# Iteration error and method error

An iterative calculation of a ground-state energy can be wrong in two ways. It may have been stopped too early, or it may be heading for a limit that is not the exact energy. The change in the latest step speaks only about the first. To see how large each error is, take a model small enough to solve exactly: a Hubbard chain of six sites with six electrons, hopping 1.45 eV and on-site repulsion 8.7 eV. It is treated once by a self-consistent mean field with alternating spin moments, and once by Lanczos steps from a random start vector.

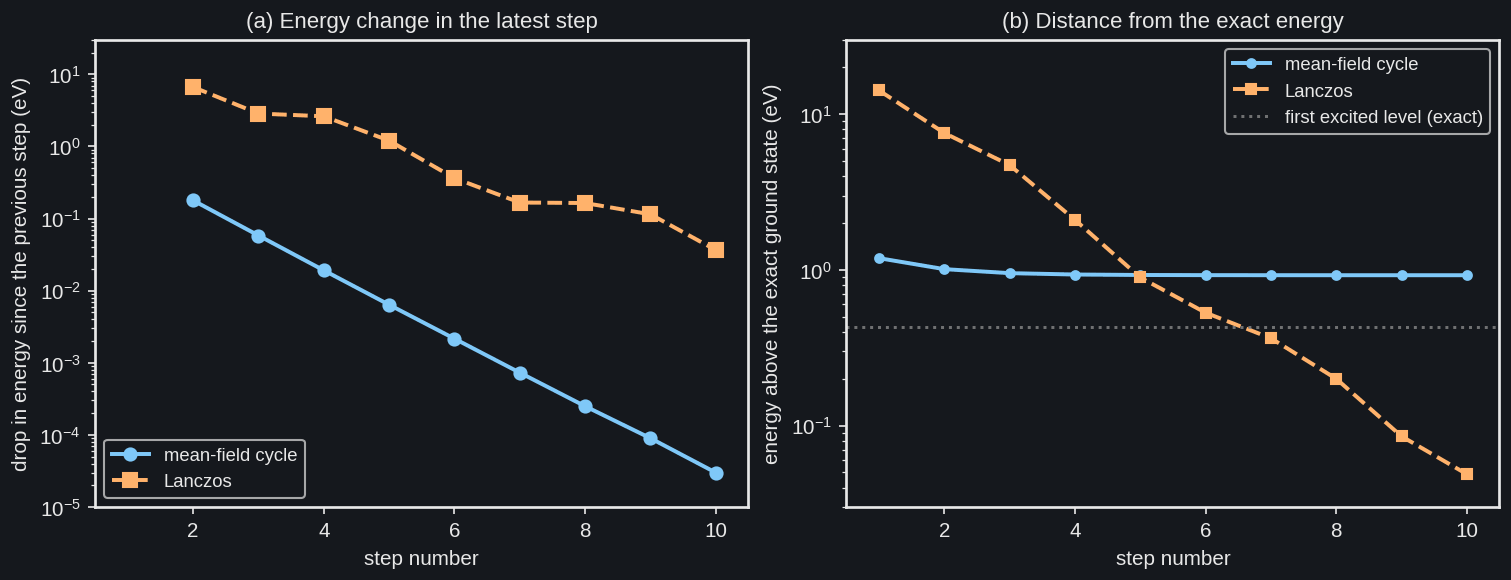

Begin with the blue line in (a). It is nearly straight on the logarithmic scale, so the drops form a geometric sequence. Between steps 2 and 10 they shrink from about 0.18 eV to $3\times10^{-5}$ eV, a factor of 6000 in eight steps, or a ratio $r\approx 1/3$ per step. If the latest drop is $d$, all the later ones together add up to

$$d\,(r+r^2+\dots)=\frac{d\,r}{1-r}\approx\frac{d}{2}.$$

After step 5 the iteration error is therefore about 3 meV. Now find the height at which the blue line levels off in (b). Against that, 3 meV is a matter of a few parts in a thousand, and further cycles cannot lower the plateau. What remains is correlation: the part of the energy that this single mean-field determinant leaves out.

For Lanczos the balance is reversed. Its limit here is the exact energy, so the whole height of the orange line in (b) is iteration error. The latest drop gives only its order of magnitude: at step 7, compare the orange square in (a) with the one in (b), and the distance still to go is about twice the drop just made.

Whether an error is large also depends on the spacing of the levels. The dotted line marks the gap $\Delta\approx0.43$ eV to the first excited level. Let a trial state have energy $\delta$ above the ground state, and let $p$ be its weight on the exact ground state. The rest of its weight, $1-p$, costs at least $\Delta$, so $\delta\ge(1-p)\Delta$, or

$$p\ \ge\ 1-\frac{\delta}{\Delta}.$$

At step 10 the Lanczos state has $\delta\approx0.05$ eV, which guarantees $p\ge0.88$. The guarantee begins at the first orange square below the dotted line. The blue line stays above it throughout, so for the mean-field state the energy alone guarantees no ground-state weight at all, however small the last change in (a) becomes.

In this chain, then, the mean-field iteration error is negligible after a handful of cycles, while the correlation error exceeds the excitation gap. A tighter stopping threshold improves only the smaller of the two.

Timing: the calculation behind this took 0.27 s of wall time on one thread of Intel Xeon at 2.6 GHz. The host was shared, so the time is rough.
